# Grain-size average that controls boundary resistance

**Statement.** A long metal line consists of grains whose lengths $D$ along the line are independent draws from one distribution with finite mean $\langle D\rangle$. To first order in the boundary strength $\Gamma=R/(1-R)$, the grain boundaries raise the resistivity from $\rho_0$ to $\rho$ with

$$\frac{\rho-\rho_0}{\rho_0}=\frac{3}{2}\,\frac{\lambda\,\Gamma}{\langle D\rangle}.$$

The length that enters is the number mean, in which each grain counts once. For a lognormal distribution of log-width $\sigma$, putting the length-weighted mean $D_L=\langle D^2\rangle/\langle D\rangle$ in its place multiplies the inferred $R/(1-R)$ by $e^{\sigma^2}$.

**Premises and conventions.**

- The carriers are degenerate, with a spherical Fermi surface, speed $v$ and mean free path $\lambda$ inside the grains. Scattering inside the grains is isotropic.
- The line runs along $x$, and $\mu$ is the cosine of the angle between a carrier's velocity and $x$. Flat side walls parallel to $x$ reflect specularly, so they leave $\mu$ unchanged.
- The boundaries are planes perpendicular to $x$ that span the line. They are equally strong and scatter incoherently, so their rates add.
- With $n$ boundaries per unit length, the part of the distribution that is odd in $\mu$ relaxes at the boundaries at the rate $v\,n\,\Gamma/|\mu|$. This Mayadas–Shatzkes form fixes the meaning of the parameter $R$, with $0\le R<1$.
- $\psi(x,\mu)$ is the electrochemical energy up to which states of direction $\mu$ are filled. Its angular mean is $\varphi(x)=\frac12\int_{-1}^{1}\psi\,d\mu$, and its odd part is $\psi_o=\frac12[\psi(x,\mu)-\psi(x,-\mu)]$.
- Angle brackets denote averages over grains, each grain counted once.

Under these premises the steady linear Boltzmann equation, divided by $v$, is

$$\mu\,\frac{\partial\psi}{\partial x}=-\frac{\psi-\varphi}{\lambda}-\frac{n(x)\,\Gamma}{|\mu|}\,\psi_o .$$

Integration over $\mu$ makes the right side vanish. Hence $J=\int_{-1}^{1}\mu\,\psi\,d\mu$ is the same at every $x$. It is proportional to the particle current density, and the resistivity is proportional to the mean slope $-d\varphi/dx$ divided by $J$.

## Problem 1. Uniform boundary density

Let $n$ be constant and put $\alpha=\lambda\Gamma n$. Show that

$$\frac{\rho_0}{\rho}=1-\frac{3\alpha}{2}+3\alpha^2-3\alpha^3\ln\!\left(1+\frac1\alpha\right),$$

and find $\rho/\rho_0$ through second order in $\alpha$.

**Solution.** Try $\psi=\varphi(x)+\psi_o(\mu)$ with a constant slope $\varphi'$. The Boltzmann equation becomes

$$\mu\varphi'=-\frac{1}{\lambda}\left(1+\frac{\alpha}{|\mu|}\right)\psi_o,
\qquad
\psi_o=-\frac{\lambda\mu\,\varphi'}{1+\alpha/|\mu|}.$$

This function is odd in $\mu$, as assumed. The current integral is

$$J=-2\lambda\varphi'\int_0^1\frac{\mu^3}{\mu+\alpha}\,d\mu .$$

At $\alpha=0$ the integral equals $1/3$, so $J=-\frac23\lambda\varphi'$. The ratio of the two currents at equal slope is

$$\frac{\rho_0}{\rho}=3\int_0^1\frac{\mu^3}{\mu+\alpha}\,d\mu .$$

Polynomial division gives

$$\frac{\mu^3}{\mu+\alpha}=\mu^2-\alpha\mu+\alpha^2-\frac{\alpha^3}{\mu+\alpha},$$

and term-by-term integration yields the stated expression.

For $\alpha\to0$ the logarithmic term is of order $\alpha^3\ln(1/\alpha)$, which vanishes faster than $\alpha^2$. Inverting the remaining polynomial gives

$$\frac{\rho}{\rho_0}=1+\frac{3\alpha}{2}+\left(\frac94-3\right)\alpha^2+\dots
=1+\frac{3\alpha}{2}-\frac{3\alpha^2}{4}+\dots$$

The first-order excess is $\frac32\lambda\Gamma n$. The second-order term equals $-\alpha/2$ times the first-order term.

## Problem 2. Boundaries at unequal distances

A stretch of length $L$ contains $N$ boundaries at arbitrary positions $x_j$ and is repeated periodically along the line. Show that, to first order in $\Gamma$, the excess resistivity depends on the count $N$ and the length $L$, and is independent of the positions.

**Solution.** Write the density as $n(x)=\sum_j w(x-x_j)$, where $w$ is a bounded, non-negative peak of unit area. Over one period its integral is $N$.

Multiply the Boltzmann equation by $\mu$ and integrate over all directions. With $K(x)=\int_{-1}^{1}\mu^2\psi\,d\mu$ this gives

$$\frac{dK}{dx}=-\frac{J}{\lambda}-2\,n(x)\,\Gamma\int_0^1\psi_o\,d\mu .$$

The term with $\varphi$ has dropped out because $\mu\varphi$ is odd in $\mu$. The factor 2 arises because $\mu\psi_o/|\mu|$ is even.

After one period the pattern repeats, so $\psi(L,\mu)=\psi(0,\mu)+\Delta\varphi$ with the same shift for every direction. Therefore $K(L)-K(0)=\frac23\Delta\varphi$, and integration over the period gives

$$\frac23\,\Delta\varphi=-\frac{JL}{\lambda}-2\Gamma\int_0^L n(x)\int_0^1\psi_o\,d\mu\,dx .$$

The last term carries a factor $\Gamma$. Its first-order value thus follows from the $\psi_o$ of a line without boundaries at the same current. Problem 1 with $\alpha=0$ supplies $\psi_o=-\lambda\mu\varphi'=\frac32J\mu$, which is independent of $x$. Hence

$$2\int_0^1\psi_o\,d\mu=\frac32J,
\qquad
-\frac{\Delta\varphi}{L}=\frac{3J}{2\lambda}\left(1+\frac32\,\lambda\Gamma\,\frac NL\right).$$

The factor before the bracket is the slope without boundaries. Dividing by it gives

$$\frac{\rho-\rho_0}{\rho_0}=\frac32\,\lambda\Gamma\,\frac NL .$$

The positions $x_j$ have disappeared. Each boundary adds the same resistance as a length $\frac32\lambda\Gamma$ of boundary-free line. For equal spacing, $N/L=n$ reproduces the first-order result of Problem 1.

## Problem 3. Counting boundaries in a long line

The repeated stretch holds $N$ grains with independent lengths $D_1,\dots,D_N$ of finite mean. Find the limit of the first-order excess as $N$ grows. For a finite variance $s^2$, find the relative standard deviation of the total length.

**Solution.** A periodic stretch of $N$ grains has $N$ boundaries, when the joint to the next stretch is counted once. Its length is $L_N=D_1+\dots+D_N$. By the law of large numbers, $L_N/N\to\langle D\rangle$ with probability one. Therefore

$$\frac{N}{L_N}\to\frac{1}{\langle D\rangle},
\qquad
\frac{\rho-\rho_0}{\rho_0}\to\frac32\,\frac{\lambda\Gamma}{\langle D\rangle}.$$

The first-order coefficient in $\Gamma$ is taken at fixed $N$, and the limit of large $N$ follows. This order of limits defines the weak-scattering result for the long line.

Variances of independent lengths add, so $L_N$ has variance $Ns^2$ and mean $N\langle D\rangle$. Its relative standard deviation is

$$\frac{s}{\langle D\rangle\sqrt N},$$

which tends to zero as $N$ grows.

## Problem 4. Averages over grains and averages over positions

Choose a point uniformly along the long line and record the length of the grain that contains it. Find the mean recorded length. Then show that averaging the reciprocal of the recorded length leads back to the number mean.

**Solution.** Let $p(D)$ be the probability density per grain. A grain of length $D$ catches the point with a probability proportional to $D$. The density of recorded lengths is therefore

$$q(D)=\frac{D\,p(D)}{\langle D\rangle},$$

where the denominator normalises it. The mean recorded length is the length-weighted mean

$$D_L=\int_0^\infty D\,q(D)\,dD=\frac{\langle D^2\rangle}{\langle D\rangle}
=\langle D\rangle+\frac{s^2}{\langle D\rangle}.$$

It exceeds the number mean whenever the grain lengths have a nonzero variance.

The reciprocal behaves differently:

$$\int_0^\infty\frac1D\,q(D)\,dD=\frac{1}{\langle D\rangle}\int_0^\infty p(D)\,dD=\frac1{\langle D\rangle}.$$

This agrees with Problem 3. Assign to each grain a local excess $\frac32\lambda\Gamma/D$, which is one boundary per grain length. Resistances in series add, so the local values are weighted by length, and their average is $\frac32\lambda\Gamma/\langle D\rangle$. The replacement of this average reciprocal by $1/D_L$ is the step that introduces the error.

## Problem 5. Lognormal grain lengths

Let $\ln D$ be normally distributed with mean $\ln m$ and standard deviation $\sigma$, so that $m$ is the median length per grain. Find $\langle D\rangle$, $D_L$ and their ratio. Find also the median of the recorded lengths of Problem 4.

**Solution.** Write $D=m\,e^{\sigma z}$ with a standard normal variable $z$. Completing the square in the exponent gives, for any real $k$,

$$\langle D^k\rangle=\frac{m^k}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{k\sigma z-z^2/2}\,dz
=m^k e^{k^2\sigma^2/2}.$$

The cases $k=1$ and $k=2$ are

$$\langle D\rangle=m\,e^{\sigma^2/2},\qquad \langle D^2\rangle=m^2e^{2\sigma^2}.$$

It follows that

$$D_L=m\,e^{3\sigma^2/2},\qquad \frac{D_L}{\langle D\rangle}=e^{\sigma^2}.$$

The variance is $s^2=\langle D^2\rangle-\langle D\rangle^2=\langle D\rangle^2(e^{\sigma^2}-1)$.

For the recorded lengths, put $y=\ln(D/m)$. Weighting by length multiplies the normal density of $y$ by $e^y$, and

$$e^{y}\,e^{-y^2/(2\sigma^2)}=e^{\sigma^2/2}\,e^{-(y-\sigma^2)^2/(2\sigma^2)} .$$

The recorded lengths are again lognormal with the same $\sigma$, and their median is $m\,e^{\sigma^2}$. Their mean is this median times $e^{\sigma^2/2}$, which confirms $D_L$.

## Problem 6. The error in the inferred boundary strength

The excess ratio $X=(\rho-\rho_0)/\rho_0$ and the mean free path $\lambda$ are known. An analysis inserts a length $\ell$ where $\langle D\rangle$ belongs. Find the inferred strength for $\ell=D_L$ and for $\ell=m$, and the value of $R$ that follows for $\ell=D_L$.

**Solution.** The analysis solves $X=\frac32\lambda\Gamma_\ell/\ell$, so

$$\Gamma_\ell=\frac{2X\ell}{3\lambda},\qquad \frac{\Gamma_\ell}{\Gamma}=\frac{\ell}{\langle D\rangle}.$$

The lengths of Problem 5 then give

$$\frac{\Gamma_{D_L}}{\Gamma}=e^{\sigma^2},\qquad \frac{\Gamma_m}{\Gamma}=e^{-\sigma^2/2}.$$

The length-weighted mean makes $R/(1-R)$ too large by the factor $e^{\sigma^2}$, which is a relative error of $e^{\sigma^2}-1$. The median makes it too small. A different constant in the definition of the boundary rate would rescale $\Gamma_\ell$ and $\Gamma$ alike, so both ratios would remain.

The step from $\Gamma_\ell/\Gamma=\ell/\langle D\rangle$ to the two lognormal ratios is illustrated by plotting them against $\sigma$, at fixed $X$, $\lambda$ and $m$, whose values cancel. Both curves start at the correct value 1 for equal grains and separate as the distribution widens. At $\sigma=1$ the length-weighted mean gives 2.72 times the true strength and the median 0.607 times.

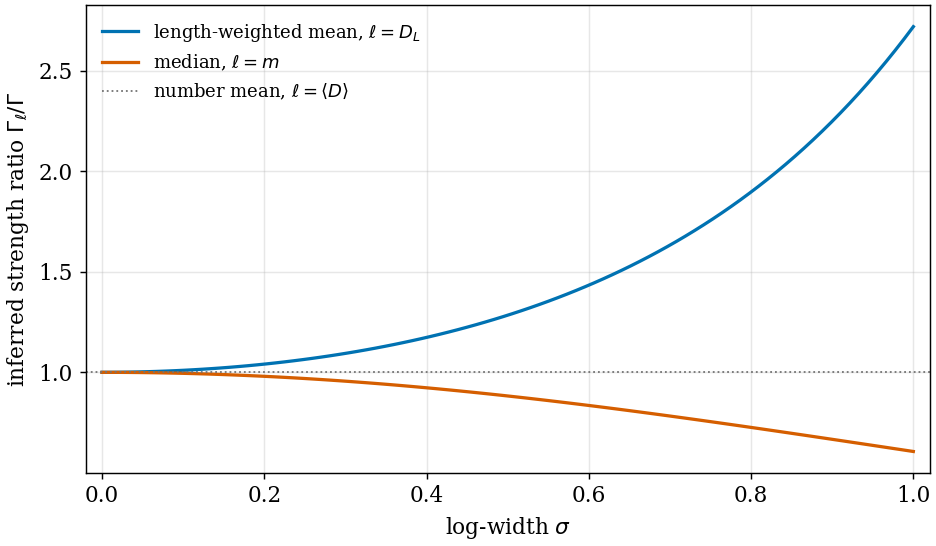

Inverting $\Gamma=R/(1-R)$ gives $R=\Gamma/(1+\Gamma)$. The value inferred with $D_L$ is therefore

$$R_{D_L}=\frac{e^{\sigma^2}R}{1+(e^{\sigma^2}-1)R}.$$

For $0<R<1$ and $\sigma>0$ the denominator exceeds 1, so $R$ itself is overestimated by less than the factor $e^{\sigma^2}$.

The opposite use of the formula has the opposite error. If $\Gamma$ is known and the resistivity is predicted with $D_L$, the predicted excess is too small by the factor $e^{-\sigma^2}$.

## Problem 7. A tungsten line

A tungsten line is represented by the model above. Its grain lengths are lognormal with a median of 15 nm and $\sigma=$ 0.45. The mean free path is assumed to be 20 nm, and the exercise sets the excess ratio to $X=$ 0.05. Find the boundary strength, the error caused by the length-weighted mean, and the relative spread in length of a stretch of 1000 grains.

**Solution.** Problem 5 gives the number mean

$$\langle D\rangle=m\,e^{\sigma^2/2},$$

which is 16.6 nm, and the length-weighted mean $D_L=m\,e^{3\sigma^2/2}$, which is 20.3 nm. Inserting each candidate length into $\Gamma_\ell=2X\ell/(3\lambda)$ produces the following values.

| Length inserted | $\ell$ (nm) | Inferred $R/(1-R)$ | Ratio to the number-mean result |
|---|---|---|---|
| Median $m$ | 15 | 0.0250 | 0.904 |
| Number mean $\langle D\rangle$ | 16.6 | 0.0277 | 1 |
| Length-weighted mean $D_L$ | 20.3 | 0.0339 | 1.22 |

The row with the number mean is the result of the model. The length-weighted mean overestimates $R/(1-R)$ by the factor $e^{\sigma^2}=$ 1.22, an error of 22.4 percent. The corresponding values of $R$ are 0.0269 with the number mean and 0.0328 with the length-weighted mean.

The inferred strengths depend on the assumed mean free path and on the set excess ratio. The factor $e^{\sigma^2}$ depends on $\sigma$ alone, so it holds for this grain distribution at any $\lambda$ and $X$ within the first-order premise.

The expansion parameter is $\alpha=\lambda\Gamma/\langle D\rangle=2X/3=$ 0.0333. For a uniform boundary density, Problem 1 puts the magnitude of the second-order term at $\alpha/2$ of the first-order term, here 1.67 percent.

If the correct $\Gamma$ is combined with $D_L$ to predict the resistivity, the excess ratio comes out as 0.0408 instead of 0.05.

A stretch of 1000 grains has a mean length of 1.66 × 10⁴ nm. With the variance from Problem 5, the relative standard deviation of its length is

$$\frac{s}{\langle D\rangle\sqrt N}=\sqrt{\frac{e^{\sigma^2}-1}{N}},$$

which is 1.50 percent. The error from the wrong mean is larger than this spread, and it does not decrease as the line becomes longer, because $D_L/\langle D\rangle$ is independent of $N$.